Gibbs–Thomson selectivity window in HCl pressure

1. STATEMENT

Silicon is deposited from dichlorosilane, SiH2Cl2, in the presence of HCl. A flat silicon seed lies open beside a dielectric, and silicon nuclei with radius of curvature r sit on that dielectric. Under the premises of section 3 the seed grows while the nuclei shrink if and only if

√(K P_DCS) exp[−γΩ/(r k T)] < P_HCl < √(K P_DCS).   (1)

The ratio of the upper edge to the lower edge is

P_upper / P_lower = exp[γΩ/(r k T)].   (2)

The upper edge is the HCl pressure at which flat silicon neither grows nor is etched. The lower edge is the HCl pressure at which a nucleus of radius r neither grows nor shrinks. The ratio does not contain K or P_DCS.

2. SYMBOLS AND CONVENTIONS

P_DCS and P_HCl are the partial pressures of SiH2Cl2 and HCl at the growing surface.
T is the absolute temperature and k is Boltzmann's constant.
γ is the energy per area of the interface between silicon and gas.
Ω is the volume per atom in solid silicon.
r is the radius of the sphere of which the nucleus surface is a part.
θ is the contact angle, measured through the silicon.
K is the equilibrium constant of the deposition reaction over flat silicon, written as a pressure:

K = (P_HCl² / P_DCS) at equilibrium with flat silicon.   (3)

All chemical potentials and reaction energies are counted per atom or per molecule. A positive reaction energy g means that adding a silicon atom to the solid raises the Gibbs energy. The abbreviations

P∞ = √(K P_DCS) and s = γΩ/(r k T)   (4)

turn the window into P∞ exp(−s) < P_HCl < P∞.

3. PREMISES

(a) The gas is an ideal mixture at uniform temperature T and total pressure p. It is a reservoir: its partial pressures are the same above the seed and above the nuclei, and the exchange of atoms with the solid leaves them unchanged.

(b) Silicon passes between gas and solid through the single overall reaction

SiH2Cl2(gas) ⇌ Si(solid) + 2 HCl(gas).   (5)

The dielectric neither supplies nor consumes silicon, and nuclei exchange no atoms with each other or with the seed except through the gas.

(c) Solid silicon is pure, unstrained and incompressible, and the nuclei consist of the same phase as the seed.

(d) The interfacial energy γ is isotropic and independent of r. A nucleus is a spherical cap whose contact angle, 0 < θ < π, obeys Young's law and stays constant as the nucleus changes size.

(e) The seed has a flat face that moves parallel to itself. Its growth leaves the total interfacial energy unchanged.

(f) The number of atoms in a nucleus is treated as a continuous variable. The net change of the nucleus and of the seed follows the direction that lowers the Gibbs energy; thermal fluctuations against this direction are left out.

4. PROOF

Step 1: volume of a nucleus.

Let c = cos θ. Place the centre of the sphere at height z = 0. The surface of the dielectric is then the plane z = r c, and the cap reaches from this plane to z = r. A horizontal cut at height z is a disc of area π(r² − z²). Integration over z gives

V = ∫ from r c to r of π(r² − z²) dz = (π r³/3)(2 − 3c + c³).

With the shape factor

f = 2 − 3c + c³ = (1 − c)²(2 + c)   (6)

the volume is V = π f r³/3. Since −1 < c < 1, the factor f is positive.

Step 2: interfacial energy of a nucleus.

The curved face has the area 2π r²(1 − c). The base is a disc of radius r sin θ and area π r²(1 − c²). On the base an interface between dielectric and gas, of energy γ_dg per area, has been replaced by an interface between dielectric and silicon, of energy γ_ds per area. Young's law is the force balance along the dielectric at the edge of the cap:

γ_dg = γ_ds + γ c.   (7)

Each unit of base area therefore changes the energy by γ_ds − γ_dg = −γ c. The sum over both faces is

E = 2π γ r²(1 − c) − γ c π r²(1 − c²).

Taking out the common factor π γ r²(1 − c) leaves 2 − c(1 + c) = 2 − c − c² = (1 − c)(2 + c). Hence

E = π γ f r².   (8)

Step 3: the Gibbs–Thomson term.

The nucleus contains N = V/Ω atoms. Because θ is constant, V and E change through r alone. Their derivatives are

dV/dr = π f r² and dE/dr = 2π γ f r.

The interfacial energy required per added atom is thus

dE/dN = Ω (dE/dr)/(dV/dr) = 2γΩ/r.   (9)

The shape factor has cancelled. For a given radius of curvature the result is the same at every contact angle allowed by premise (d).

Let μ_s(T, p) be the chemical potential of bulk silicon at the gas pressure. For an incompressible solid, N atoms at external pressure p contribute N μ_s to the Gibbs energy, where μ_s includes the term pΩ. The interfaces contribute E. The chemical potential of silicon in the nucleus is therefore

μ_Si(r) = d(N μ_s + E)/dN = μ_s + 2γΩ/r.   (10)

For the flat seed, premise (e) removes the second term, so its chemical potential is μ_s. This is also the limit of equation (10) for r → ∞.

Step 4: Gibbs energy of the reaction.

Adding one atom to a nucleus consumes one SiH2Cl2 molecule and releases two HCl molecules. The change in Gibbs energy is

g(r) = μ_Si(r) + 2μ_HCl − μ_DCS.   (11)

For an ideal gas μ_i = μ_i° + k T ln(P_i/P°), where P° is the standard pressure. Define the standard reaction energy for flat silicon as

Δg° = μ_s + 2μ_HCl° − μ_DCS°.

Inserting the gas potentials gives

g(r) = Δg° + k T ln[P_HCl²/(P_DCS P°)] + 2γΩ/r.

The logarithm contains P° once: two factors 1/P° come from HCl and one factor P° comes from SiH2Cl2. Over flat silicon the last term is absent. Equilibrium then means

P_HCl²/P_DCS = P° exp[−Δg°/(k T)] = K,   (12)

which agrees with definition (3). Eliminating Δg° yields

g(r) = k T ln[P_HCl²/(K P_DCS)] + 2γΩ/r,   (13)

and for the flat seed

g(∞) = k T ln[P_HCl²/(K P_DCS)].   (14)

Step 5: the two edges.

By premise (f) the seed grows if g(∞) < 0. The logarithm in equation (14) is negative exactly when P_HCl² < K P_DCS. Pressures are positive, so the square root preserves the order:

seed grows ⇔ P_HCl < √(K P_DCS).   (15)

A nucleus shrinks if removing an atom lowers the Gibbs energy, that is, if g(r) > 0. From equation (13) this requires

2 ln[P_HCl/√(K P_DCS)] > −2γΩ/(r k T).

Dividing by 2 and taking the exponential gives

nucleus shrinks ⇔ P_HCl > √(K P_DCS) exp[−γΩ/(r k T)].   (16)

Conditions (15) and (16) together are the window (1), and division of its edges gives equation (2). Since γ, Ω, r and T are positive, the exponential in (16) is smaller than 1. The window therefore has a positive width. ∎

The factor 2 of the Gibbs–Thomson term does not appear in the exponent of the window because reaction (5) releases two HCl molecules per silicon atom. The HCl pressure enters the reaction energy as a square, and solving for the pressure halves the exponent.

5. CONSEQUENCES

Smaller nuclei and continued shrinkage

The lower edge P∞ exp[−γΩ/(r k T)] increases with r. An HCl pressure above the lower edge for radius r is therefore also above the lower edge for every smaller radius within the model. A nucleus that begins to shrink moves toward smaller r, where g(r) is larger, so its shrinkage continues. For a population of nuclei with different radii, the largest radius sets the lower edge of the window for the whole population.

Critical radius

At fixed pressures with P_HCl < P∞, setting g(r) = 0 in equation (13) gives the critical radius

r* = γΩ / [k T ln(P∞/P_HCl)].   (17)

Nuclei with r < r* shrink and nuclei with r > r* grow. The window (1) is thus equivalent to the pair of statements P_HCl < P∞ and r < r*.

At the geometric mean of the two edges, P_HCl = P∞ exp(−s/2). The logarithm in equation (17) is then s/2, and the critical radius is 2r. This setting makes nuclei shrink up to twice the radius for which the window was calculated.

Free-energy barrier

The Gibbs energy of forming a nucleus of radius r from the gas is the sum of the bulk gain and the interfacial cost:

ΔG(r) = g(∞) V/Ω + E.

By the definition of r*, g(∞) = −2γΩ/r*. Substitution of V and E gives

ΔG(r) = π γ f [r² − 2r³/(3r*)].   (18)

The derivative is 2π γ f r(1 − r/r*). It is positive for r < r* and negative for r > r*, so r* marks a maximum. Its height is

ΔG* = π γ f r*²/3.   (19)

Inside the window r* > r, and the barrier exceeds π γ f r²/3. Raising P_HCl toward P∞ increases r* without bound and therefore raises the barrier without bound. The driving force for growth of the seed vanishes in the same limit.

Limit on the driving force of selective growth

The Gibbs energy released per atom added to the seed is −g(∞) = 2k T ln(P∞/P_HCl). Within the window it satisfies

0 < −g(∞) < 2γΩ/r.   (20)

The upper bound is the Gibbs–Thomson energy of the nucleus. If the seed released more energy per atom than this, the nucleus would also gain energy by growing.

Growth rate of the seed under a mass-action law

This consequence needs one further premise. Let the deposition flux on the seed be a P_DCS and the etching flux b P_HCl², with a and b depending on temperature alone. The net flux must vanish at P_HCl² = K P_DCS, hence b = a/K. The net flux of silicon atoms per area is

j = a P_DCS [1 − (P_HCl/P∞)²].   (21)

Within the window it lies between zero and a P_DCS[1 − exp(−2s)]. At fixed P_DCS and T, a higher HCl pressure lowers the growth rate of the seed and raises the critical radius.

The same window in SiH2Cl2 pressure

Let P_HCl be fixed and P_DCS be varied. Squaring the inequalities (1) and solving for P_DCS gives

P_HCl²/K < P_DCS < (P_HCl²/K) exp[2γΩ/(r k T)].   (22)

The lower bound now belongs to the seed and the upper bound to the nucleus. The ratio of the bounds is the square of the ratio in HCl pressure.

Large nuclei

The width of the window on a linear pressure scale is P∞[1 − exp(−s)]. For r → ∞ at fixed T, s tends to zero and [1 − exp(−s)]/s tends to 1. The width therefore approaches

P∞ γΩ/(r k T),   (23)

so it vanishes in inverse proportion to r. In this limit the nucleus has the same equilibrium pressure as the seed, and the curvature provides no selectivity.

Temperature and parameter dependence

The upper edge does not depend on γ. The logarithm of the lower edge contains γ through −s, so a small relative change δγ/γ changes the lower edge by the relative amount −s δγ/γ to first order. A relative change δK/K changes both edges by half that relative amount to first order and leaves their ratio unchanged.

Let Δh° be the standard enthalpy of reaction (5) per silicon atom. At fixed total pressure, van 't Hoff's law reads d ln K/dT = Δh°/(k T²). If γ, Ω, r and P_DCS are kept constant, differentiating the logarithms of the edges gives

d ln P_upper/dT = Δh°/(2k T²),
d ln P_lower/dT = (Δh°/2 + γΩ/r)/(k T²).   (24)

The difference of these derivatives is −γΩ/(r k T²). The window ratio thus decreases as temperature rises, whatever the sign of Δh°.

Other chlorosilane reactions

Suppose that premise (b) is replaced by a reaction that releases n HCl molecules per silicon atom. At fixed pressures of all other reacting gases, the reaction energy contains n k T ln P_HCl. Repeating step 5 gives

P_upper/P_lower = exp[2γΩ/(n r k T)].   (25)

For SiHCl3 + H2 ⇌ Si + 3 HCl, n = 3 and the exponent is two thirds of that for reaction (5). At equal γ, Ω, r and T, the window in HCl pressure is then narrower in ratio.

Radius of curvature and radius of the footprint

The circle in which the nucleus touches the dielectric has radius r_b = r sin θ, which does not exceed r. If r_b is the known quantity, the radius in the window is r = r_b/sin θ. For θ = π/2 the two radii coincide. At any other contact angle, using r_b in place of r makes the exponent too large and the calculated lower edge too low.

6. NUMERICAL ILLUSTRATION

Consider model silicon nuclei with r = 1 nm on SiO2 at 850 °C, which is T = 1123.15 K. The SiH2Cl2 pressure at the surface is set to 20 Pa. The model uses an assumed interfacial energy γ = 1.2 J/m², an assumed atomic volume Ω = 0.02 nm³ and an assumed equilibrium constant K = 20000 Pa. The results below belong to this model.

Thermal energy:
k T = 0.0968 eV.

Gibbs–Thomson energy per atom:
2γΩ/r = 0.300 eV.

Exponent of the window:
s = γΩ/(r k T) = 1.55.

Upper edge:
P_upper = √(K P_DCS) = 632 Pa.

Lower edge:
P_lower = P_upper exp(−s) = 135 Pa.

Window ratio:
P_upper/P_lower = exp(s) = 4.70.

Three trial pressures show the three possible outcomes. The energies follow from equations (13) and (14).

P_HCl = 100 Pa: g(∞) = −0.357 eV and g(r) = −0.0574 eV. Both are negative, so seed and nucleus grow.

P_HCl = 300 Pa: g(∞) = −0.144 eV and g(r) = 0.155 eV. The seed grows and the nucleus shrinks.

P_HCl = 800 Pa: g(∞) = 0.0455 eV and g(r) = 0.345 eV. Both are positive, so the seed is etched and the nucleus shrinks.

At the middle trial pressure the critical radius is r* = 2.08 nm, which is larger than the nucleus radius. With the same HCl pressure, equation (22) gives a SiH2Cl2 window from 4.50 Pa to 99.4 Pa, and the chosen SiH2Cl2 pressure lies inside it.

The window narrows as r increases, because the lower edge rises toward the constant upper edge. Both edges are plotted as HCl pressures against r at 850 °C and a SiH2Cl2 pressure of 20 Pa, with γ, Ω and K held at their model values. Of the three trial pressures, marked at r = 1 nm, only the middle one lies between the edges.

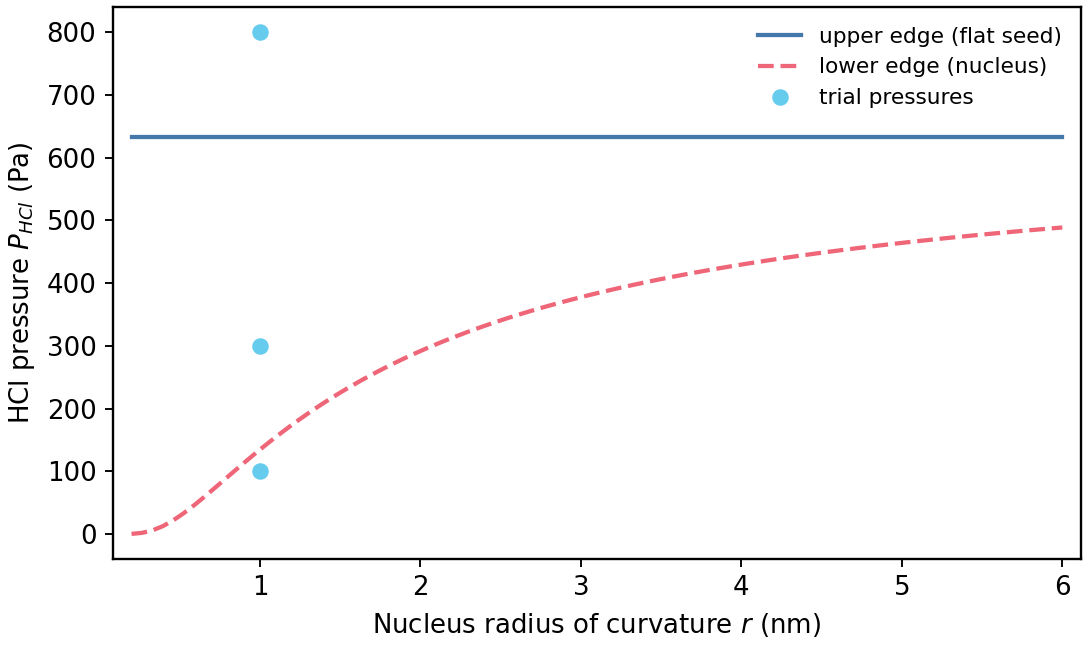

For this model, selective growth against nuclei of 1 nm radius therefore requires an HCl pressure between 135 Pa and 632 Pa.